# Appendix A. The Whittaker solution at arbitrary negative energy and the Coulomb approximation

## A.1 Premises and radial equation

One spinless, nonrelativistic electron moves about a fixed centre in a central potential $V(r)$. Hartree atomic units are used, with lengths in Bohr radii $a_0$ and energies in hartrees. The potential is real and independent of energy, and it is Coulombic outside a core of radius $r_c$:

$$V(r)=-\frac{Z}{r}\quad\text{for } r\ge r_c,\qquad Z>0. \tag{A1}$$

Inside the core, $V$ is a multiple of $1/r$ plus a bounded, piecewise continuous function. The hydrogen-like atom is the case in which (A1) holds for all $r>0$.

With the wavefunction written as $\Psi=r^{-1}u(r)Y_{lm}$, the Schrödinger equation becomes

$$\frac{d^2u}{dr^2}=\left[\frac{l(l+1)}{r^2}+2\bigl(V(r)-E\bigr)\right]u. \tag{A2}$$

Near the origin its solutions behave as $r^{l+1}$ or as $r^{-l}$. The second behaviour is excluded. For $l\ge1$ it is not square integrable. For $l=0$ it gives $\Psi\propto1/r$, whose Laplacian contains a delta function that no other term of the Schrödinger equation cancels. A bound state is therefore a solution that is regular, $u=O(r^{l+1})$, and decays at infinity. It is taken real, with $\int_0^\infty u^2\,dr=1$.

Every negative energy defines an effective quantum number $\nu>0$ and a scaled radius $x$ through

$$E=-\frac{Z^2}{2\nu^2},\qquad \frac{dE}{d\nu}=\frac{Z^2}{\nu^3},\qquad x=\frac{2Zr}{\nu}. \tag{A3}$$

Multiplying (A2) by $(\nu/2Z)^2$ gives, in the Coulomb region,

$$\frac{d^2u}{dx^2}=Q_\nu(x)\,u,\qquad Q_\nu(x)=\frac14-\frac{\nu}{x}+\frac{l(l+1)}{x^2}. \tag{A4}$$

Since $l(l+1)=(l+\tfrac12)^2-\tfrac14$, this is Whittaker's equation with indices $\nu$ and $l+\tfrac12$.

Below, $(a)_k=a(a+1)\cdots(a+k-1)$ with $(a)_0=1$, $\psi$ is the digamma function, $\psi_1$ is its derivative, and $\gamma$ is Euler's constant. A dot denotes $\partial/\partial E$ at fixed $r$. The Wronskian is $\{p,q\}=p\,\partial_rq-q\,\partial_rp$. It is independent of $r$ when $p$ and $q$ solve (A2) at the same energy.

## A.2 The decaying solution

The substitution $u=x^{l+1}e^{-x/2}v(x)$ turns (A4) into Kummer's equation,

$$x\frac{d^2v}{dx^2}+(b-x)\frac{dv}{dx}-av=0,\qquad a=l+1-\nu,\quad b=2l+2. \tag{A5}$$

Consider first $0\le\nu<l+1$, so that $a>0$; the value $\nu=0$ is admitted here as a parameter of (A4). Try

$$v=\frac{1}{\Gamma(a)}\int_0^\infty e^{-xt}\,t^{a-1}(1+t)^{b-a-1}\,dt .$$

Acting on $e^{-xt}$, the operator in (A5) produces the factor $xt(1+t)-bt-a$. The integrand then becomes a total derivative:

$$\left[xt(1+t)-bt-a\right]e^{-xt}t^{a-1}(1+t)^{b-a-1}=-\frac{\partial}{\partial t}\left[e^{-xt}t^{a}(1+t)^{b-a}\right].$$

The bracket on the right vanishes at $t=0$ because $a>0$, and at infinity because $x>0$. Hence $v$ solves (A5). The corresponding $u$ is the Whittaker function $W_{\nu,l+1/2}(x)$, abbreviated $W_\nu$. With $t=\tau/x$ and $b-a-1=l+\nu$ it takes two equivalent forms:

$$W_\nu=\frac{x^{\nu}e^{-x/2}}{\Gamma(a)}\int_0^\infty e^{-\tau}\tau^{a-1}\left(1+\frac{\tau}{x}\right)^{l+\nu}d\tau=\frac{x^{-l}e^{-x/2}}{\Gamma(a)}\int_0^\infty e^{-\tau}\tau^{a-1}(x+\tau)^{l+\nu}\,d\tau. \tag{A6}$$

By dominated convergence the first integral tends to $\Gamma(a)$ as $x\to\infty$, so

$$W_{\nu,l+1/2}\!\left(\frac{2Zr}{\nu}\right)\sim x^\nu e^{-x/2}=\left(\frac{2Zr}{\nu}\right)^{\nu}e^{-Zr/\nu}. \tag{A7}$$

Larger values of $\nu$ are reached in unit steps by defining

$$W_{\nu+1}=\left(\frac x2-\nu\right)W_\nu-x\frac{dW_\nu}{dx}. \tag{A8}$$

Differentiating (A8) and eliminating the second derivative with (A4) gives

$$\frac{dW_{\nu+1}}{dx}=\left[\nu+\frac12-\frac x4-\frac{l(l+1)}{x}\right]W_\nu+\left(\frac x2-\nu-1\right)\frac{dW_\nu}{dx}.$$

A second differentiation, with the same elimination, gives

$$\frac{d^2}{dx^2}W_{\nu+1}=Q_{\nu+1}\left[\left(\frac x2-\nu\right)W_\nu-x\frac{dW_\nu}{dx}\right]=Q_{\nu+1}W_{\nu+1}.$$

Thus $W_{\nu+1}$ solves (A4) with $\nu$ raised by one. Because $Q_\nu\to\tfrac14$, the logarithmic derivative of a decaying solution tends to $-\tfrac12$. Equation (A8) then gives $W_{\nu+1}\sim xW_\nu$, and (A7) holds for all $\nu\ge0$ by induction.

Reduction of order gives a second solution, $W_\nu\int^x W_\nu^{-2}\,dx$, which grows as $x^{-\nu}e^{x/2}$. At each negative energy the decaying solution is therefore $W_\nu$, up to a constant factor.

## A.3 Behaviour at the origin and the hydrogenic spectrum

The origin is a regular singular point of (A4), with exponents $l+1$ and $-l$. By the Frobenius theorem each solution has the form $x^{-l}P_1(x)+x^{l+1}P_2(x)\ln x$, where $P_1$ and $P_2$ are power series. Define $c_\nu=\lim_{x\to0}x^lW_\nu$. The solution $W_\nu$ is regular if and only if $c_\nu=0$.

For $\nu<l+1$, set $x=0$ in the second integral of (A6). The power of $\tau$ is $a-1+l+\nu=2l$, so the integral equals $\Gamma(2l+1)$ and $c_\nu=\Gamma(2l+1)/\Gamma(l+1-\nu)$.

The Frobenius form implies $x^{l+1}\,dW_\nu/dx\to-lc_\nu$, so (A8) gives $c_{\nu+1}=(l-\nu)c_\nu$. The identity $(l-\nu)/\Gamma(l+1-\nu)=1/\Gamma(l-\nu)$ shows that the expression for $c_\nu$ obeys this recurrence. Consequently, for all $\nu\ge0$,

$$\lim_{x\to0}x^{l}\,W_{\nu,l+1/2}(x)=\frac{\Gamma(2l+1)}{\Gamma(l+1-\nu)}. \tag{A9}$$

The zeros of $1/\Gamma$ are the non-positive integers. The $r^{-l}$ term therefore vanishes if and only if $\nu$ is an integer $n\ge l+1$. In the hydrogen-like atom $W_\nu$ must serve down to the origin, and the spectrum follows:

$$E_n=-\frac{Z^2}{2n^2},\qquad n=l+1,\,l+2,\dots \tag{A10}$$

When a core is present, $W_\nu$ is needed for $r\ge r_c$ alone. Its singularity at the origin is then no obstacle, and the allowed values of $\nu$ are fixed by matching at $r_c$.

## A.4 Two reference solutions

From here on let $\nu>l$, so that $\Gamma(\nu-l)$ is finite and positive. The aim of this section is to separate the part of $W_\nu$ that oscillates with $\nu$.

By (A7), the function $v$ belonging to $W_\nu$ behaves as $x^{-a}$ at infinity, which identifies it as Tricomi's function $U(a,b,x)$. For integer $b=2l+2$ and non-integer $\nu$, the standard logarithmic series of $U$ gives

$$W_\nu=\frac{x^{l+1}e^{-x/2}}{\Gamma(-l-\nu)}\left[\sum_{k=0}^\infty\frac{(a)_k\,x^k\left[\ln x+\psi(a+k)-h_k\right]}{k!\,(2l+1+k)!}-S\right], \tag{A11}$$

where

$$h_k=\psi(k+1)+\psi(2l+2+k),\qquad S=\sum_{k=1}^{2l+1}\frac{(k-1)!\;x^{-k}}{(2l+1-k)!\,(\nu-l)_k}.$$

The reflection formulas for $\Gamma$ and $\psi$, and the logarithmic derivative of $(a)_k=\Gamma(a+k)/\Gamma(a)$, give

$$\frac{1}{\Gamma(-l-\nu)}=(-1)^{l+1}\,\Gamma(\nu+l+1)\,\frac{\sin\pi\nu}{\pi},$$

$$(a)_k\,\psi(a+k)=(a)_k\left[\psi(\nu-l)+\pi\cot\pi\nu\right]+\frac{d(a)_k}{da}.$$

When these are inserted in (A11), the cotangent produces a term proportional to $\cos\pi\nu$, and the rest is proportional to $\sin\pi\nu$. To collect the two parts, define

$$f=B\,x^{l+1}e^{-x/2}\sum_{k=0}^\infty\frac{(a)_k\,x^k}{k!\,(2l+1+k)!},\qquad B=\left[\frac{\nu\,\Gamma(\nu+l+1)}{Z\,\Gamma(\nu-l)}\right]^{1/2}, \tag{A12}$$

$$g=\frac{B}{\pi}\,x^{l+1}e^{-x/2}\left[\sum_{k=0}^\infty\frac{x^k\left[(a)_k\left(\ln x+\psi(\nu-l)-h_k\right)+d(a)_k/da\right]}{k!\,(2l+1+k)!}-S\right]. \tag{A13}$$

Then $W_\nu=(-1)^{l+1}\Gamma(\nu+l+1)\,B^{-1}w$, with $w=f\cos\pi\nu+g\sin\pi\nu$. Equivalently,

$$N_0W_\nu=(-1)^{l+1}\frac{Z}{\nu^{3/2}}\,w,\qquad N_0\equiv\left[\frac{Z}{\nu^2\,\Gamma(\nu+l+1)\,\Gamma(\nu-l)}\right]^{1/2}. \tag{A14}$$

The sum in (A12) is Kummer's series for the regular solution of (A5), divided by $(2l+1)!$, so $f$ is the regular Coulomb solution. For non-integer $\nu$, $g$ is a linear combination of $W_\nu$ and $f$ and hence also a solution. Both $f$ and $g$ are smooth in $\nu$ for $\nu>l$, so these statements and (A14) extend to integer $\nu$ by continuity.

The Wronskian of $f$ and $g$ can be evaluated at the origin, where

$$f\sim\frac{B\,x^{l+1}}{(2l+1)!},\qquad g\sim-\frac{B}{\pi}\,\frac{(2l)!\,\Gamma(\nu-l)}{\Gamma(\nu+l+1)}\,x^{-l}.$$

Since $\{x^{l+1},x^{-l}\}=-(2l+1)\,2Z/\nu$,

$$\{f,g\}=\frac{2Z}{\nu}\,\frac{B^2}{\pi}\,\frac{\Gamma(\nu-l)}{\Gamma(\nu+l+1)}=\frac{2}{\pi}. \tag{A15}$$

## A.5 The quantum defect

Let $\varphi(E,r)$ be the regular solution of (A2) in the full potential, scaled so that $\varphi/r^{l+1}\to1$ at the origin. Its Volterra iteration converges uniformly on bounded sets of $E$, so $\varphi$ and $\partial_r\varphi$ are entire functions of $E$. Outside the core $\varphi$ is a combination of $f$ and $g$, which can be written with an amplitude $C\ne0$ and a phase $\pi\delta$:

$$\varphi=C\left(f\cos\pi\delta-g\sin\pi\delta\right),\qquad r\ge r_c. \tag{A16}$$

Taking Wronskians at $r_c$ and using (A15) gives

$$C\sin\pi\delta=-\frac\pi2\{f,\varphi\},\qquad C\cos\pi\delta=-\frac\pi2\{g,\varphi\}. \tag{A17}$$

These equations define the quantum defect $\delta(\nu)$ as a smooth function for all $\nu>l$, whether or not the energy is an eigenvalue. An overall additive integer remains free, because it can be absorbed in the sign of $C$. Its choice is a convention for labelling the levels.

A bound state requires the regular solution $\varphi$ and the decaying solution $w$ to be proportional outside the core. Their Wronskian is

$$D(E)\equiv\{\varphi,w\}=\frac{2}{\pi}\,C\left(\cos\pi\delta\,\sin\pi\nu+\sin\pi\delta\,\cos\pi\nu\right)=\frac{2}{\pi}\,C\sin\pi(\nu+\delta). \tag{A18}$$

It vanishes when $\nu+\delta$ is an integer $n$. The levels are therefore

$$\nu=n-\delta(\nu),\qquad E=-\frac{Z^2}{2(n-\delta)^2}. \tag{A19}$$

At such a level $\cos\pi\delta=(-1)^n\cos\pi\nu$ and $\sin\pi\delta=-(-1)^n\sin\pi\nu$. Equation (A16) becomes $\varphi=\lambda w$ for $r\ge r_c$, with $\lambda=(-1)^nC$.

## A.6 Normalisation and the Coulomb approximation

Let $p(E,r)$ be a family of solutions of (A2). Differentiating (A2) with respect to $E$ shows that $\dot p$ obeys the same equation with an extra term $-2p$ on the right. Hence

$$\partial_r\{\dot p,p\}=\dot p\,\partial_r^2p-p\,\partial_r^2\dot p=2p^2. \tag{A20}$$

Apply this to $\varphi$ inside the core and to $w$ outside. The boundary term at the origin vanishes because $\varphi$ and $\dot\varphi$ are $O(r^{l+1})$. The term at infinity vanishes because $w$ and $\dot w$ decay exponentially. This leaves

$$\int_0^{r_c}\varphi^2\,dr=\tfrac12\{\dot\varphi,\varphi\}_{r_c},\qquad\int_{r_c}^\infty w^2\,dr=\tfrac12\{w,\dot w\}_{r_c}. \tag{A21}$$

At a level, the function equal to $\varphi/\lambda$ inside the core and to $w$ outside is the unnormalised bound state. Call the integral of its square $J$. Differentiating $D=\{\varphi,w\}$ at $r_c$, and then using $\varphi=\lambda w$ and (A21), gives

$$\dot D=\{\dot\varphi,w\}+\{\varphi,\dot w\}=\frac1\lambda\{\dot\varphi,\varphi\}+\lambda\{w,\dot w\}=2\lambda J.$$

The same derivative follows from the last form of (A18). The term containing $\dot C$ drops out because the sine vanishes at the level, and (A3) gives

$$\dot D=2(-1)^nC\left(1+\frac{d\delta}{d\nu}\right)\frac{d\nu}{dE}=2\lambda\left(1+\frac{d\delta}{d\nu}\right)\frac{\nu^3}{Z^2}.$$

Equating the two expressions yields

$$J=\eta\,\frac{\nu^3}{Z^2},\qquad\eta\equiv1+\frac{d\delta}{d\nu}. \tag{A22}$$

Since $J>0$, $\eta$ is positive at every level. Divide the bound state by $\sqrt J$, use (A14), and choose the overall sign so that the tail is positive. The normalised state is

$$u(r)=N\,W_{\nu,l+1/2}\!\left(\frac{2Zr}{\nu}\right)\quad(r\ge r_c),\qquad N=\frac{N_0}{\sqrt{\eta}}. \tag{A23}$$

The core thus affects the outer wavefunction through two numbers: $\delta$, which fixes $\nu$, and $d\delta/d\nu$, which fixes the amplitude. For the hydrogen-like atom $\varphi\propto f$, so $\delta=0$ at all energies and $\eta=1$. In that case (A23) gives $N^2=Z/[n^2(n+l)!\,(n-l-1)!]$.

The **Coulomb approximation** consists in setting $\eta=1$ in (A23) when a core is present:

$$u(r)\approx\left[\frac{Z}{\nu^2\,\Gamma(\nu+l+1)\,\Gamma(\nu-l)}\right]^{1/2}W_{\nu,l+1/2}\!\left(\frac{2Zr}{\nu}\right),\qquad\nu=n-\delta. \tag{A24}$$

It requires $Z$, $l$ and the energy of the level, and no further knowledge of the core. Its premises are those of Section A.1 together with $\nu>l$, $r\ge r_c$ and $|d\delta/d\nu|\ll1$. By (A23), the true outer amplitude is $\eta^{-1/2}$ times the approximate one.

The last premise is met for sufficiently large $\nu$ at fixed $l$ and fixed core. To see this, put $s=1/\nu$ and $\rho=2Zr$, and hold $r$ fixed. Then $x=\rho s$, and the factors in (A12) and (A13) become

$$Bx^{l+1}=\frac{\rho^{l+1}}{\sqrt Z}\prod_{j=1}^{l}\left[1-(js)^2\right]^{1/2},$$

$$(a)_k\,x^k=\rho^k\prod_{j=0}^{k-1}\left[(l+1+j)s-1\right],\qquad(\nu-l)_k\,x^k=\rho^k\prod_{j=0}^{k-1}\left[1+(j-l)s\right].$$

The quantity $x^k\,d(a)_k/da$ is also a polynomial in $s$. For $|s|\le1$ the modulus of $(a)_kx^k$ is at most $(2l+1+k)!\,\rho^k$, and that of $x^k\,d(a)_k/da$ is at most $k$ times this bound. The infinite sums of these polynomials therefore converge uniformly and are analytic in $s$. The remaining combination, $\ln x+\psi(\nu-l)=\ln\rho+\psi(\nu-l)-\ln\nu$, is continuously differentiable in $s$ down to $s=0$ by Stirling's series.

It follows that $f$, $g$ and their radial derivatives are continuously differentiable in $s$ down to $s=0$. The same holds for $\varphi$, because $E=-\tfrac12(Zs)^2$. The amplitude $C$ remains nonzero at $s=0$, since (A15) persists there and $\varphi$ is not the zero solution. Equation (A17) then makes $d\delta/ds$ bounded near $s=0$, so

$$\eta-1=-s^2\frac{d\delta}{ds}=O(\nu^{-2}),\qquad\frac{N}{N_0}\to1\quad(\nu\to\infty). \tag{A25}$$

## A.7 Continuation to the origin for s states

For $l\ge1$ and non-integer $\nu$, (A9) shows that $W_\nu$ is not square integrable at the origin. For $l=0$ it is finite there, and the norm of (A24) continued over all $r$ can be found in closed form. With $1/\Gamma(1-\nu)=\Gamma(\nu)\sin(\pi\nu)/\pi$ and $N_0^2=Z/[\nu^3\Gamma(\nu)^2]$, the value at the origin is

$$N_0W_\nu(0)=\frac{\sqrt Z\,\sin\pi\nu}{\pi\,\nu^{3/2}}. \tag{A26}$$

For $l=0$ one has $S=1/(\nu x)$, $h_0=1-2\gamma$ and $1/\Gamma(-\nu)=-\nu/\Gamma(1-\nu)$. Expanding (A11) for non-integer $\nu$, with $\nu x=2Zr$, gives $W_\nu=y/\Gamma(1-\nu)$, where

$$y=1-2Zr\left[\ln 2Zr+2\gamma-1+\chi(\nu)\right]+O(r^2\ln r),\qquad\chi(\nu)=\psi(1-\nu)-\ln\nu+\frac{1}{2\nu}.$$

By (A20), the integral of $y^2$ from $r$ to infinity equals $\tfrac12\{y,\dot y\}$ evaluated at $r$. As $r\to0$, $y\,\partial_r\dot y\to-2Z\dot\chi$, while $\dot y\,\partial_ry=O(r\ln r)$ vanishes. With $\dot\chi=(\nu^3/Z^2)\,d\chi/d\nu$ this gives

$$\int_0^\infty W_\nu^2\,dr=\frac{\nu^3}{Z\,\Gamma(1-\nu)^2}\left[\psi_1(1-\nu)+\frac1\nu+\frac{1}{2\nu^2}\right].$$

Multiplying by $N_0^2$ and using the reflection formula $\psi_1(1-\nu)=\pi^2/\sin^2\pi\nu-\psi_1(\nu)$ yields

$$N_0^2\int_0^\infty W_\nu^2\,dr=1-\varepsilon,\qquad\varepsilon=\frac{\sin^2\pi\nu}{\pi^2}\left[\psi_1(\nu)-\frac1\nu-\frac{1}{2\nu^2}\right]. \tag{A27}$$

At integer $\nu$ this gives $\varepsilon=0$, in agreement with the hydrogenic case of (A23).

To bound $\varepsilon$, use $\psi_1(\nu)=\int_0^\infty te^{-\nu t}(1-e^{-t})^{-1}dt$ and $t/(1-e^{-t})=\tfrac t2+\tfrac t2\coth\tfrac t2$. The bracket in (A27) becomes

$$\psi_1(\nu)-\frac1\nu-\frac1{2\nu^2}=\int_0^\infty e^{-\nu t}\left(\frac t2\coth\frac t2-1\right)dt.$$

The partial-fraction series $\tfrac t2\coth\tfrac t2-1=\sum_{k\ge1}2t^2/(t^2+4\pi^2k^2)$ is positive. Dropping $t^2$ from its denominators bounds it above by $t^2/12$. Since $\int_0^\infty e^{-\nu t}t^2\,dt=2/\nu^3$,

$$0\le\varepsilon\le\frac{\sin^2\pi\nu}{6\pi^2\nu^3}. \tag{A28}$$

The quantities $\varepsilon$ and $\eta-1$ measure different things. The continued function $N_0W_\nu$ has squared norm $1-\varepsilon$. The true state, scaled to have the same tail, has squared norm $\eta$. The difference $\eta-1+\varepsilon$ arises inside the core, where the two functions differ.

## A.8 Numerical illustration: a model of the Cs ns series

The model has one electron with $l=0$ outside a core of net charge $Z$ = 1. The core is represented by a quantum defect assumed to be linear in the energy,

$$\delta(\nu)=\delta_0+\frac{\delta_2}{\nu^2}\qquad(\nu>1),$$

with the assumed values $\delta_0$ = 4.05 and $\delta_2$ = 0.25. The results below belong to this model and are not measured properties of caesium.

Equations (A19) and (A22) become

$$\nu+\delta_0+\frac{\delta_2}{\nu^2}=n,\qquad\eta=1-\frac{2\delta_2}{\nu^3}.$$

Because $2\delta_2<1$, the left side of the first equation increases with $\nu$ for $\nu>1$. It has one root in that range for each $n\ge6$. For each root, the table gives the binding energy from (A3), the normaliser $N_0$ from (A14), the value at the origin from (A26), the amplitude correction $N/N_0-1=\eta^{-1/2}-1$, and $\varepsilon$ from (A27).

| $n$ | $\nu$ | $-E$ (eV) | $N_0$ ($a_0^{-1/2}$) | $N_0W_\nu(0)$ ($a_0^{-1/2}$) | $N/N_0-1$ | $\varepsilon$ |
|---|---|---|---|---|---|---|
| 6 | 1.8792 | 3.853 | 0.407 | −0.0458 | 0.0399 | 3.32 × 10⁻⁴ |
| 7 | 2.9207 | 1.595 | 0.108 | 0.0157 | 0.0102 | 4.03 × 10⁻⁵ |
| 10 | 5.9429 | 0.3852 | 6.34 × 10⁻⁴ | −0.00392 | 0.00119 | 2.55 × 10⁻⁶ |
| 20 | 15.9490 | 0.05349 | 1.38 × 10⁻¹⁴ | −7.97 × 10⁻⁴ | 6.16 × 10⁻⁵ | 1.06 × 10⁻⁷ |

None of these values of $\nu$ is an integer, so $W_\nu(0)\ne0$ and none of these energies is an s level of the pure Coulomb potential.

For $n=6$ the model has $\eta$ = 0.925, and the true outer amplitude exceeds that of the Coulomb approximation by 4.0 per cent. At $n$ = 20 the excess has fallen to 0.0062 per cent. The norm deficit of the continued function at $n=6$ is $\varepsilon$ = 3.32 × 10⁻⁴, below the bound 3.49 × 10⁻⁴ given by (A28).

In every row $\varepsilon$ is less than a hundredth of $|\eta-1|$. Rescaling $N_0W_\nu$ to unit norm over $0<r<\infty$ would therefore leave most of the amplitude error in place. In this model the error is removed by the factor $\eta^{-1/2}$ of (A23), which comes from the energy dependence of the quantum defect.

A wide gap separates the amplitude correction $N/N_0-1$ from the norm deficit $\varepsilon$ at every $\nu$ in the figure, which is drawn for $l=0$ and $\delta_2$ = 0.25, with points at the levels $n$ = 6, 7 and 10. The deficit vanishes at each integer $\nu$ and stays below the envelope $1/(6\pi^2\nu^3)$ of the bound (A28). The amplitude correction approaches $\delta_2/\nu^3$, so at large $\nu$ it runs parallel to that envelope, higher by the factor $6\pi^2\delta_2$ = 14.8.

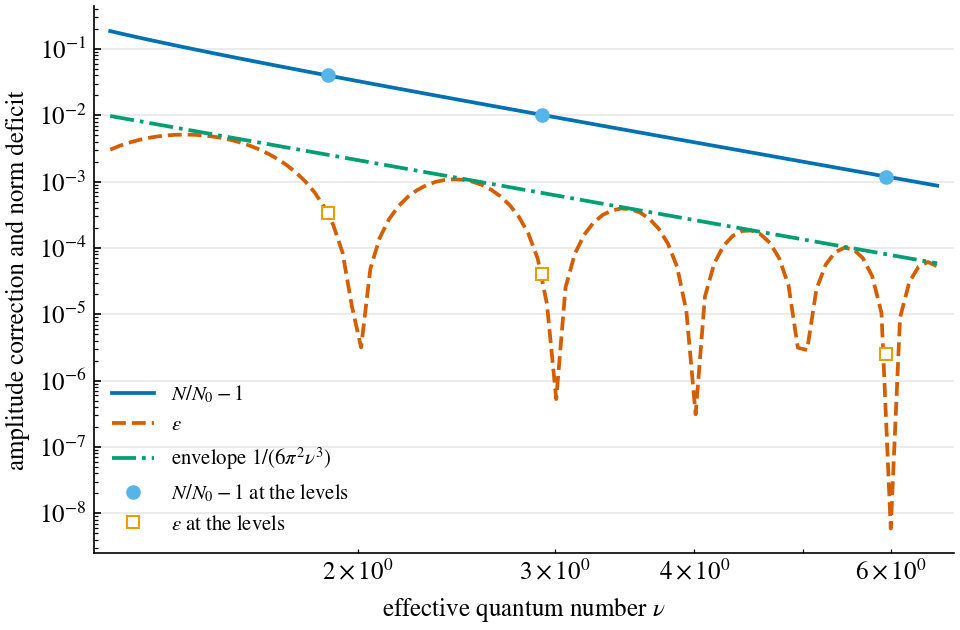

